# Reading the basis size and the doping out of a Poisson training log

**What I have.** A GaAs layer of thickness $L$ = 300 nm lies between two contacts, both at potential zero. I take it as fully depleted: ionised donors of uniform density $N_D$ are its entire charge. A solver represents the potential by $N$ sine modes and minimises the squared Poisson residual by gradient descent with a fixed step. I know neither $N$ nor $N_D$. I do know that all amplitudes start at zero and that the step is the reciprocal of the largest entry of the loss Hessian.

The readings below are made for this exercise and rounded as a log would round them. Each has a rounding half-width $\delta$ = 0.00005 V.

| Reading | Mode | Steps taken | Amplitude (V) |
|---|---|---|---|
| $A$ | 1 | $K$ = 15000 | 0.2017 |
| $B$ | 1 | $2K$ | 0.2996 |
| $C$ | 3 | $J$ = 200 | 0.0079 |

I use $A$ and $B$ for the inference and keep $C$ for a test. The relative permittivity entered in the run is $\varepsilon_r$ = 12.87 (compiled value at 300 K, Rakita 2019). I treat $L$ and $\varepsilon_r$ as exact entries of the run.

## The loss and its curvature

With $s=x/L$ and primes for derivatives in $s$, Poisson's equation is

$$u''+f=0,\qquad f=\frac{qN_DL^2}{\varepsilon_r\varepsilon_0},\qquad u(0)=u(1)=0 .$$

Both $u$ and $f$ are in volts. The ansatz and the loss are

$$u=\sum_{n=1}^{N}a_n\sin(n\pi s),\qquad \mathcal L=\int_0^1(u''+f)^2\,ds .$$

I take the integral as exact, so the sines are orthogonal, with $\int_0^1\sin^2(n\pi s)\,ds=1/2$. Writing $f_n=2\int_0^1 f\sin(n\pi s)\,ds$, I get

$$\frac{\partial\mathcal L}{\partial a_n}=n^2\pi^2\,(n^2\pi^2a_n-f_n),\qquad
H_{nm}=\frac{\partial^2\mathcal L}{\partial a_n\partial a_m}=\pi^4n^4\,\delta_{nm}.$$

Two derivatives in the residual give $n^2$, and squaring gives $n^4$. The condition number is therefore $H_{NN}/H_{11}=N^4$.

For constant $f$, $f_n=4f/(n\pi)$ for odd $n$ and zero for even $n$. The minimiser is

$$a_n^*=\frac{4f}{n^3\pi^3}\quad(n\text{ odd}),\qquad a_n^*=0\quad(n\text{ even}).$$

## What the log records

One descent step is $a_n\leftarrow a_n-\eta\,\partial\mathcal L/\partial a_n$. It multiplies the error $a_n-a_n^*$ by $1-\eta\pi^4n^4$. With $\eta=1/(\pi^4N^4)$ and a zero start, after $k$ steps

$$a_n(k)=a_n^*\left[1-\left(1-\frac{n^4}{N^4}\right)^k\right].$$

The factor $1-n^4/N^4$ is largest at $n=1$, so the first mode is the slowest. I call its factor $\rho=1-N^{-4}$ and set $p=\rho^K$. The two readings of that mode are

$$A=a_1^*(1-p),\qquad B=a_1^*(1-p^2).$$

Their ratio is $1+p$, which inverts in closed form:

$$p=\frac BA-1,\qquad a_1^*=\frac{A^2}{2A-B},\qquad N=\left(1-p^{1/K}\right)^{-1/4}.$$

I find $p$ = 0.4854, $a_1^*$ = 0.3919 V and $N$ = 12.002.

## How rounding carries through

Let the errors of $A$ and $B$ be independent and each at most $\delta$ in size. To first order,

$$dp=\frac{dB-(1+p)\,dA}{A},\qquad |dp|\le\frac{(2+p)\,\delta}{A}.$$

Differentiating $N$ with respect to $p$ gives

$$dN=\frac{N^5\rho}{4Kp}\,dp,\qquad |dN|\le\frac{N^5\rho\,(2+p)\,\delta}{4KpA}.$$

The bound is 0.0053. The factor $1/4$ is the benefit of the fourth power: a relative error in the decay rate $1-\rho$ enters $N$ at a quarter of its size.

I can also avoid linearising. $N$ rises with $p$, and $p$ rises with $B$ and falls with $A$. The extreme values therefore sit at the opposite corners $(A+\delta,B-\delta)$ and $(A-\delta,B+\delta)$. They are 11.997 and 12.008. The one integer between them is

$$N=$$ 12.

For the amplitude, the derivatives are

$$\frac{\partial a_1^*}{\partial A}=-\frac{2p}{(1-p)^2},\qquad
\frac{\partial a_1^*}{\partial B}=\frac{1}{(1-p)^2},$$

so $|da_1^*|\le(1+2p)\,\delta/(1-p)^2$, which is 3.7 × 10⁻⁴ V.

## Using the fact that $N$ is an integer

Once $N$ is fixed, $\rho$ and $p$ carry no data error. I recompute $p=(1-N^{-4})^K$ and use the later reading alone:

$$a_1^*=\frac{B}{1-p^2},\qquad |da_1^*|\le\frac{\delta}{1-p^2}.$$

This gives $a_1^*$ = 0.39180 V with a bound of 6.5 × 10⁻⁵ V. The bound has shrunk by a factor of 5.7. The same amplitude predicts 0.2017 V for reading $A$, which agrees with it within $\delta$.

Inverting $a_1^*=4f/\pi^3$ gives the doping:

$$N_D=\frac{\pi^3\varepsilon_r\varepsilon_0}{4qL^2}\,a_1^*,\qquad
\frac{|dN_D|}{N_D}=\frac{|da_1^*|}{a_1^*}.$$

The result is $N_D$ = 2.4001 × 10¹⁶ cm⁻³, with a rounding bound of 4.0 × 10¹² cm⁻³. The solution $u=fs(1-s)/2$ then has its maximum $f/8$ = 0.3796 V at the middle of the layer.

## Testing the fourth power on the third mode

Reading $C$ has played no part so far. The inferred parameters predict

$$a_3(J)=\frac{a_1^*}{3^3}\left[1-\left(1-\frac{3^4}{N^4}\right)^J\right],$$

which is 0.00788 V and lies within $\delta$ of the reading. If the curvature grew as $n^2$ with the same first-mode rate, $3^4$ would become $3^2$ in the bracket. The prediction would then be 0.00121 V, which misses the reading by more than $\delta$. The log therefore rejects that quadratic alternative.

$J$ is varied in the plot of the third-mode amplitude, with $N$ = 12 and $a_1^*$ = 0.39180 V held fixed. Reading $C$ lies on the curve for the fourth power and far above the one for the quadratic alternative. Both curves rise towards the same limit $a_3^*$, but the quadratic one is still well below it when the other has almost arrived.

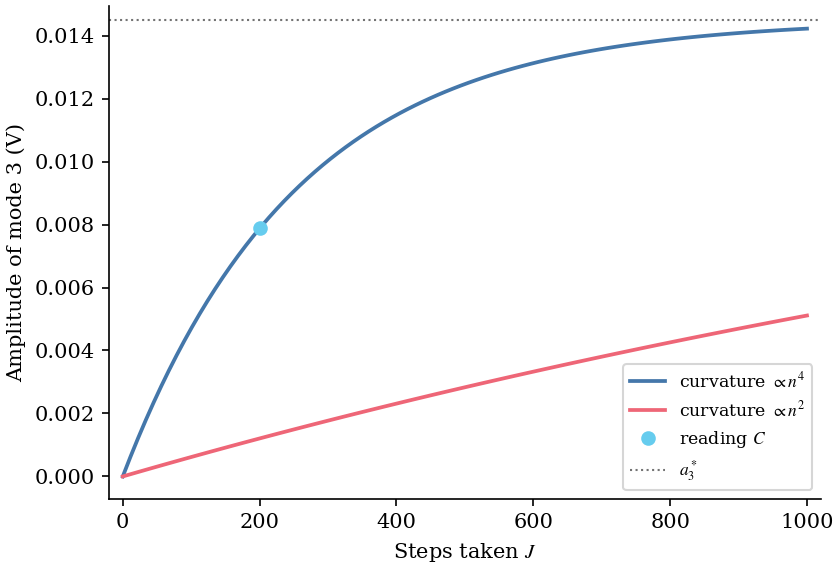

## What the inferred $N$ costs

To reduce the first-mode error to a fraction $\tau$ of its initial size, I need $\rho^k\le\tau$, hence

$$k\ge k_\tau=\frac{\ln(1/\tau)}{-\ln(1-N^{-4})}.$$

For $0<t<1$, $t<-\ln(1-t)<t/(1-t)$. Setting $t=N^{-4}$ with $N\ge2$ gives

$$(N^4-1)\ln(1/\tau)<k_\tau<N^4\ln(1/\tau).$$

For $\tau$ = 0.001 the first sufficient whole step is number 143236.

Another fixed step cannot improve this scaling. Stability of mode $N$ requires $|1-\eta\pi^4N^4|<1$, so $t=\eta\pi^4<2/N^4$. The same inequality then gives, for a nonzero initial error in mode 1,

$$k_\tau>\left(\frac{N^4}{2}-1\right)\ln(1/\tau).$$

Together the two bounds prove that, at fixed $\tau$, the smallest number of steps for mode 1 that any stable fixed step can reach is of order $N^4$.